# The barrier height at which spin cancels out

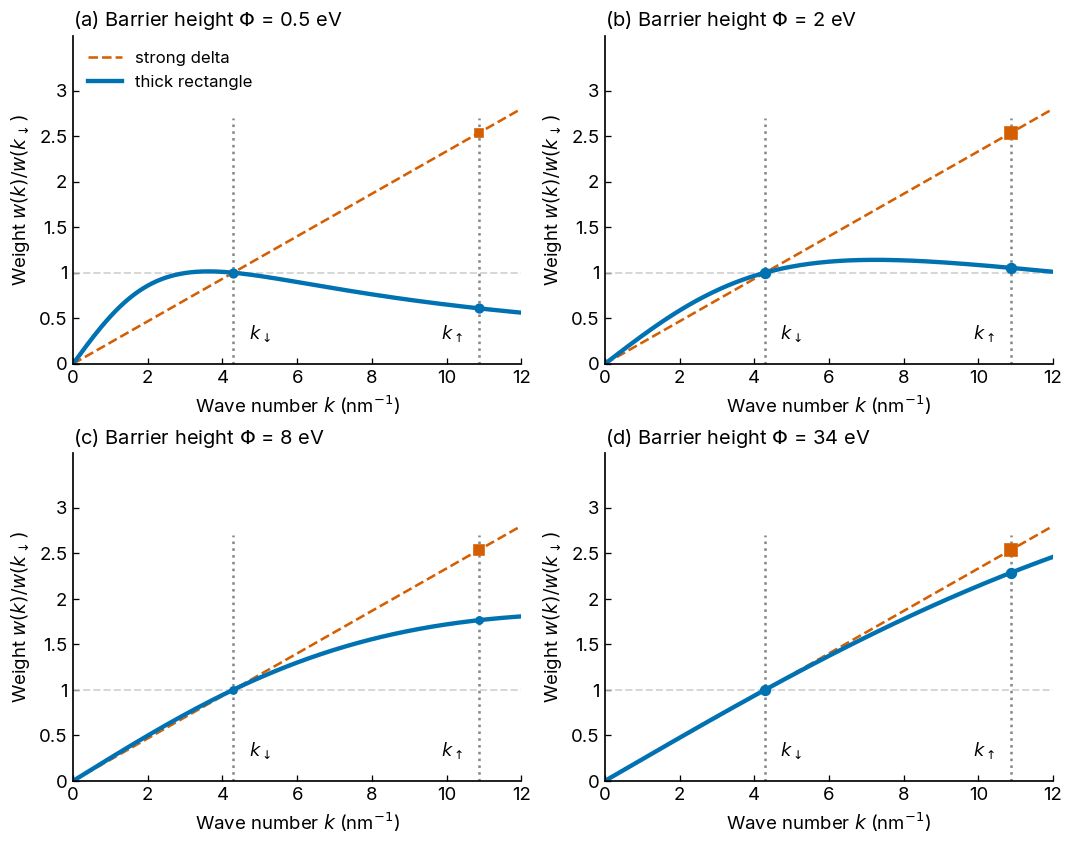

In a magnet such as iron, electrons come in two kinds, with spin up and spin down. At the energy where current flows, they have different wave numbers, marked by the dotted lines. Let them leak through an insulating barrier into an ordinary metal. Which kind gets through more easily?

The blue curves answer this for a thick barrier in a simple model: free electrons with rough iron-like values, hitting the barrier head-on. The weight tells how well a wave passes from the magnet into the barrier, with spin-down electrons set to 1. The blue dot at $k_\uparrow$ therefore gives the spin-up current for each unit of spin-down current.

Somewhere between panels (a) and (b), that dot crosses the grey line at 1. There the two currents are equal and the net spin carried across is zero. No panel shows this barrier, but you can estimate its height.

In (a), the dot lies about 0.4 below the grey line. Read how far above it the dot lies in (b), and divide the 1.5 eV step between the panels in the same proportion. You should land near 1.8 eV.

The model also gives an exact answer. A wave enters the barrier best when its wave number matches the rate at which it fades inside. That best match is the hump in the blue curve, and raising the barrier moves it to the right. Two waves on opposite sides of the hump can pass equally well. For our two kinds of electron, whose kinetic energies in the magnet are 4.5 and 0.7 eV, this happens at

$$\sqrt{4.5\times0.7}\ \text{eV}\approx1.77\ \text{eV}.$$

The thickness doesn't enter: a thicker barrier weakens both currents by the same factor.

Now follow the orange squares, which stand for a barrier squeezed to a strong, infinitely thin spike. They never move from panel to panel, so a spike like this has no balance point at all.